Diffusion-broadened autodoping tail at an epitaxial interface

The result under comment

A doped region fills x < 0 and an epitaxial layer of the same crystal fills x > 0. As grown, the dopant concentration is

C₀(x) = Cs for x < 0,
C₀(x) = A exp(−x/L) for x > 0, with 0 < A ≤ Cs and L > 0.

After an anneal of duration t with diffusivity D, and with q = √(D t),

C(x,t) = (Cs/2) erfc(x/(2q)) + (A/2) exp(q²/L² − x/L) erfc(q/L − x/(2q)).   (1)

Far out in the layer the logarithmic slope remains −1/L, and the concentration is raised by the factor exp(q²/L²). Here erfc(z) = (2/√π) ∫ exp(−v²) dv, taken from z to ∞. The ratio a = q/L is used throughout.

Comment 1. What is being assumed

The dopant flux is J = −D ∂C/∂x, with one D that depends neither on position nor on concentration. There is no drift in an electric field, no dopant source or sink, and no segregation at x = 0. Both regions extend without bound. Conservation, ∂C/∂t = −∂J/∂x, then gives

∂C/∂t = D ∂²C/∂x²   (2)

on the whole line. The interface enters through C₀ and imposes no boundary condition of its own. The concentration is not held at Cs there: it is free to change during the anneal.

Comment 2. Why a Gaussian average solves the equation

Write θ = q² = D t and take the kernel

G(x,θ) = exp(−x²/(4θ)) / (2√(πθ)).

Direct differentiation gives

∂G/∂θ = [x²/(4θ²) − 1/(2θ)] G,
∂G/∂x = −[x/(2θ)] G,
∂²G/∂x² = [x²/(4θ²) − 1/(2θ)] G.

The first and last lines agree. Since ∂/∂t = D ∂/∂θ, G satisfies (2). The same holds for the superposition

C(x,t) = ∫ G(x − y,θ) C₀(y) dy, taken from −∞ to ∞.

Differentiation under the integral is allowed for t > 0, because C₀ is bounded and the derivatives of G are polynomials in x − y times a Gaussian. The substitution y = x + 2qs turns the superposition into

C(x,t) = (1/√π) ∫ C₀(x + 2qs) exp(−s²) ds, from −∞ to ∞.   (3)

Comment 3. Why (3) starts from the right profile, and why it is the solution

The integrand in (3) is bounded by Cs exp(−s²), which is integrable. Dominated convergence therefore permits the limit q → 0 inside the integral. At any x ≠ 0 the profile C₀ is continuous and the limit is C₀(x), since ∫ exp(−s²) ds = √π. At x = 0 half of the weight falls on each side of the jump, and the limit is (Cs + A)/2.

For uniqueness, let v be the difference of two bounded solutions with this initial profile. Then |v| has a bound M, and v → 0 at every x ≠ 0 as t → 0. For 0 < ε < t/2 the function v(y,ε) is continuous and bounded. The uniqueness theorem for bounded solutions with bounded continuous initial data gives

v(x,t) = ∫ G(x − y, D(t − ε)) v(y,ε) dy.

For these ε the kernel lies below a fixed integrable Gaussian in y. Letting ε → 0 under the integral yields v(x,t) = 0. The jump at the interface thus leaves no freedom within the class of bounded solutions.

Comment 4. The step term

The doped side is y < 0, which means s < −x/(2q). Its share of (3) is

(Cs/√π) ∫ exp(−s²) ds, from −∞ to −x/(2q).

Reversing the sign of s changes the limits to x/(2q) and ∞. The integral is then (√π/2) erfc(x/(2q)), and the share is (Cs/2) erfc(x/(2q)).

Comment 5. The tail term, with the square completed

The tail side is y > 0, which means s > −x/(2q). There C₀(x + 2qs) = A exp(−x/L) exp(−2sa), so the share is

(A/√π) exp(−x/L) ∫ exp(−s² − 2sa) ds, from −x/(2q) to ∞.

Use s² + 2sa = (s + a)² − a² and set v = s + a. The constant a² leaves the integral as the factor exp(a²), and the lower limit moves to a − x/(2q):

(A/√π) exp(a² − x/L) ∫ exp(−v²) dv, from a − x/(2q) to ∞
= (A/2) exp(a² − x/L) erfc(a − x/(2q)).

Adding the step term gives (1). The shift from s to v fixes the order of the terms in the second erfc: its argument is positive at the interface and tends to −∞ deep in the layer, where erfc tends to 2.

Comment 6. The tail term checked by substitution

Put E = exp(θ/L² − x/L), ζ = √θ/L − x/(2√θ) and g = erfc(ζ). The exponential alone obeys ∂E/∂θ = E/L² = ∂²E/∂x². For the product Eg, with g′ = dg/dζ and d²g/dζ² = −2ζg′, equation (2) therefore requires

g′ ∂ζ/∂θ = −(2/L) g′ ∂ζ/∂x − 2ζ g′ (∂ζ/∂x)².

With ∂ζ/∂x = −1/(2√θ), the right side divided by g′ is

1/(L√θ) − ζ/(2θ) = 1/(2√θ L) + x/(4θ√θ).

This equals ∂ζ/∂θ, so the requirement is met.

Comment 7. A companion function, and the value at the interface

Define w(z) = exp(z²) erfc(z). Shifting the integration variable in erfc by z gives

w(z) = (2/√π) ∫ exp(−s² − 2sz) ds, from 0 to ∞.   (4)

For z ≥ 0 three facts follow. First, w(0) = 1 and w decreases, so 0 < w(z) ≤ 1. Second, dropping exp(−s²) ≤ 1 gives w(z) ≤ 1/(z√π) for z > 0, so w → 0 as z → ∞. Third, differentiating (4) gives

w′(z) = −(4/√π) ∫ s exp(−s² − 2sz) ds,

and since ∫ s exp(−s²) ds = 1/2 over the same range, −2/√π ≤ w′(z) < 0.

Setting x = 0 in (1) gives

C(0,t) = Cs/2 + (A/2) w(q/L).

The interface concentration starts at the mean (Cs + A)/2 and falls towards Cs/2 with growing q/L.

Comment 8. What "far out" means

Let R be the ratio of (1) to the displaced exponential A exp(a² − x/L). Measure depth by

u = (x − 2q²/L)/(2q), so that x/(2q) = u + a and x/L = 2(u + a)a.

The second erfc in (1) becomes erfc(−u) = 2 − erfc(u). Hence

R = 1 − (1/2) erfc(u) + (1/2)(Cs/A) exp((u + a)² − u²) erfc(u + a).

Writing each erfc through w removes the growing exponential, because erfc(u + a) = exp(−(u + a)²) w(u + a):

R = 1 + (1/2) exp(−u²) [(Cs/A) w(u + a) − w(u)].   (5)

Both corrections carry the same Gaussian. For u ≥ 0 the two terms in the bracket lie between 0 and Cs/A, and between 0 and 1. With Cs ≥ A their difference has magnitude at most Cs/A, so

|R − 1| ≤ (1/2)(Cs/A) exp(−u²).

A relative tolerance δ ≤ (1/2)(Cs/A) is therefore met at every depth beyond

x_δ = 2q²/L + 2q √(ln(Cs/(2δA))).   (6)

The depth that matters is x − 2q²/L compared with 2q. The condition x > L by itself does not secure the limit.

Comment 9. Which slope is kept

From C = A exp(a² − x/L) R,

∂(ln C)/∂x = −1/L + (1/R) ∂R/∂x.

Differentiating (5) gives terms with exp(−u²) or u exp(−u²), multiplied by w or w′, which are bounded by Comment 7. Thus ∂R/∂x → 0 while R → 1, and the logarithmic slope tends to −1/L. The ordinary slope ∂C/∂x is not kept: at a fixed far depth it grows by exp(q²/L²), together with C.

The raised tail can also be read as a displaced one, since

A exp(q²/L² − x/L) = A exp(−(x − q²/L)/L).

A fixed concentration in the far tail sits deeper by q²/L = Dt/L. With constant D, this displacement grows linearly in time, at the rate D/L.

Comment 10. How the tail rises while dopant is conserved

Far from the interface, (3) averages an exponential over a symmetric Gaussian. The concentration is multiplied by the factor

(1/√π) ∫ exp(−s² − 2sa) ds = (1/√π) ∫ exp(−s²) cosh(2sa) ds = exp(a²),

with both integrals over the whole line. The odd part of exp(−2sa) cancels, and cosh(2sa) ≥ 1 makes the result at least 1. The more heavily doped inner side supplies more than the outer side takes away.

The dose in x > 0 gives the net amount received from the doped side. The step term contributes (Cs/2) ∫ erfc(x/(2q)) dx = Cs q/√π, from 0 to ∞. For the tail term, integrate by parts with −L exp(−x/L) as the antiderivative of exp(−x/L). The boundary term is (AL/2) w(a). In the remaining integral,

d/dx erfc(a − x/(2q)) = (1/(q√π)) exp(−a² + x/L − x²/(4q²)),

so the exponentials in x/L and a² cancel. What is left is (AL/2)(1/(q√π)) ∫ exp(−x²/(4q²)) dx = AL/2. Altogether

Q(t) = Cs q/√π + (AL/2)[1 + w(q/L)].   (7)

The as-grown dose is AL, so the net amount that crosses into the layer is

N = Q − AL = Cs q/√π − (AL/2)[1 − w(q/L)].

Comment 7 gives 1 − w(a) ≤ 2q/(L√π), hence N ≥ (Cs − A) q/√π. For Cs > A the layer gains dopant from the doped side.

Comment 11. An anneal with a temperature ramp

If D depends on time but on neither x nor C, define q² = ∫ D(t′) dt′ from 0 to t. Then ∂C/∂t = D(t) ∂C/∂(q²), and (2) becomes ∂C/∂(q²) = ∂²C/∂x². This is the equation solved in Comment 2 with θ = q². Formula (1) holds unchanged with this q.

Comment 12. A phosphorus tail in germanium, as a model

Take a phosphorus tail with L = 20 nm in a model germanium layer annealed at 600 °C for 60 s. The diffusivity at this temperature is an assumed constant, D = 10⁻¹⁴ cm²/s. The concentrations are also assumed: Cs = 10¹⁹ cm⁻³ and A = 10¹⁸ cm⁻³. The results below belong to this model.

The diffusion length is q = √(Dt) = 7.75 nm, and q/L = 0.387. The far tail is raised by exp(q²/L²) = 1.16, equivalent to an outward displacement q²/L = 3 nm. For a relative tolerance δ = 0.01, equation (6) gives x_δ = 44.6 nm.

Concentrations in cm⁻³, from C₀, from (1) and from A exp(q²/L² − x/L):

x = 20 nm: as grown 3.68 × 10¹⁷; annealed 7.24 × 10¹⁷; displaced exponential 4.27 × 10¹⁷
x = 40 nm: as grown 1.35 × 10¹⁷; annealed 1.58 × 10¹⁷; displaced exponential 1.57 × 10¹⁷
x = 60 nm: as grown 4.98 × 10¹⁶; annealed 5.78 × 10¹⁶; displaced exponential 5.78 × 10¹⁶

At the first depth the step term still adds 3.39 × 10¹⁷ cm⁻³, and the annealed concentration lies above the displaced exponential. The third depth lies beyond x_δ, so there the two agree within δ.

The annealed profile falls steeply from the interface and joins the displaced exponential from above, while the displaced exponential runs parallel to the as-grown tail on the logarithmic scale. The three concentrations are plotted against depth in the layer for L = 20 nm, D = 10⁻¹⁴ cm²/s, t = 60 s, Cs = 10¹⁹ cm⁻³ and A = 10¹⁸ cm⁻³, and the vertical line marks x_δ for δ = 0.01.

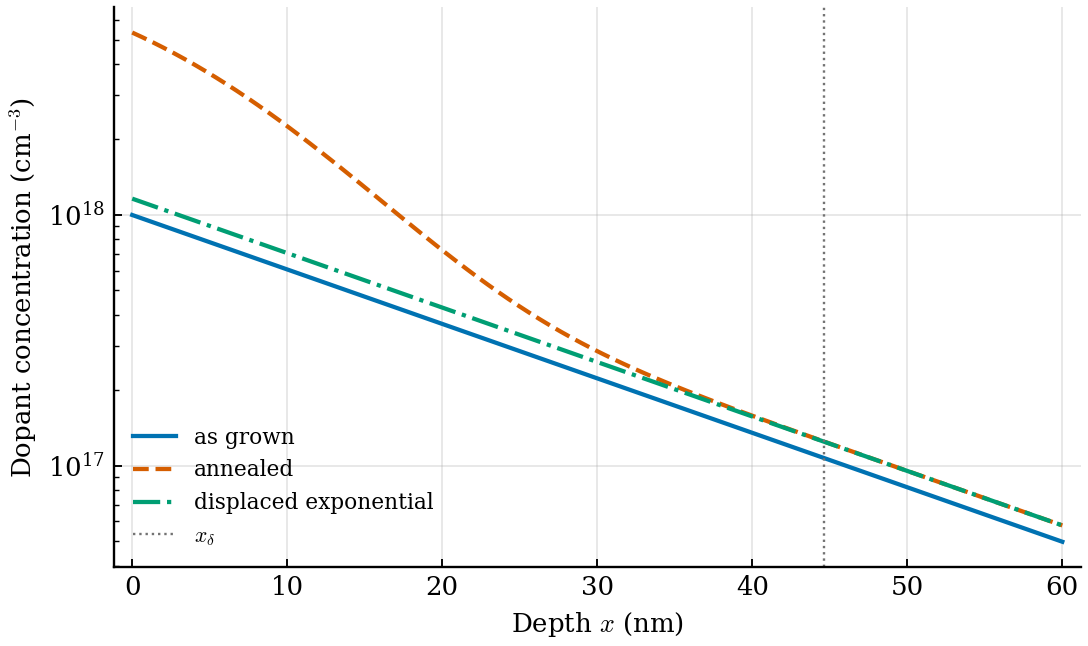

At the interface the concentration is 5.34 × 10¹⁸ cm⁻³, below its starting mean of 5.50 × 10¹⁸ cm⁻³. By (7), the dose in the layer rises from AL = 2.00 × 10¹² cm⁻² to Q = 6.05 × 10¹² cm⁻². The net amount received from the doped side is N = 4.05 × 10¹² cm⁻².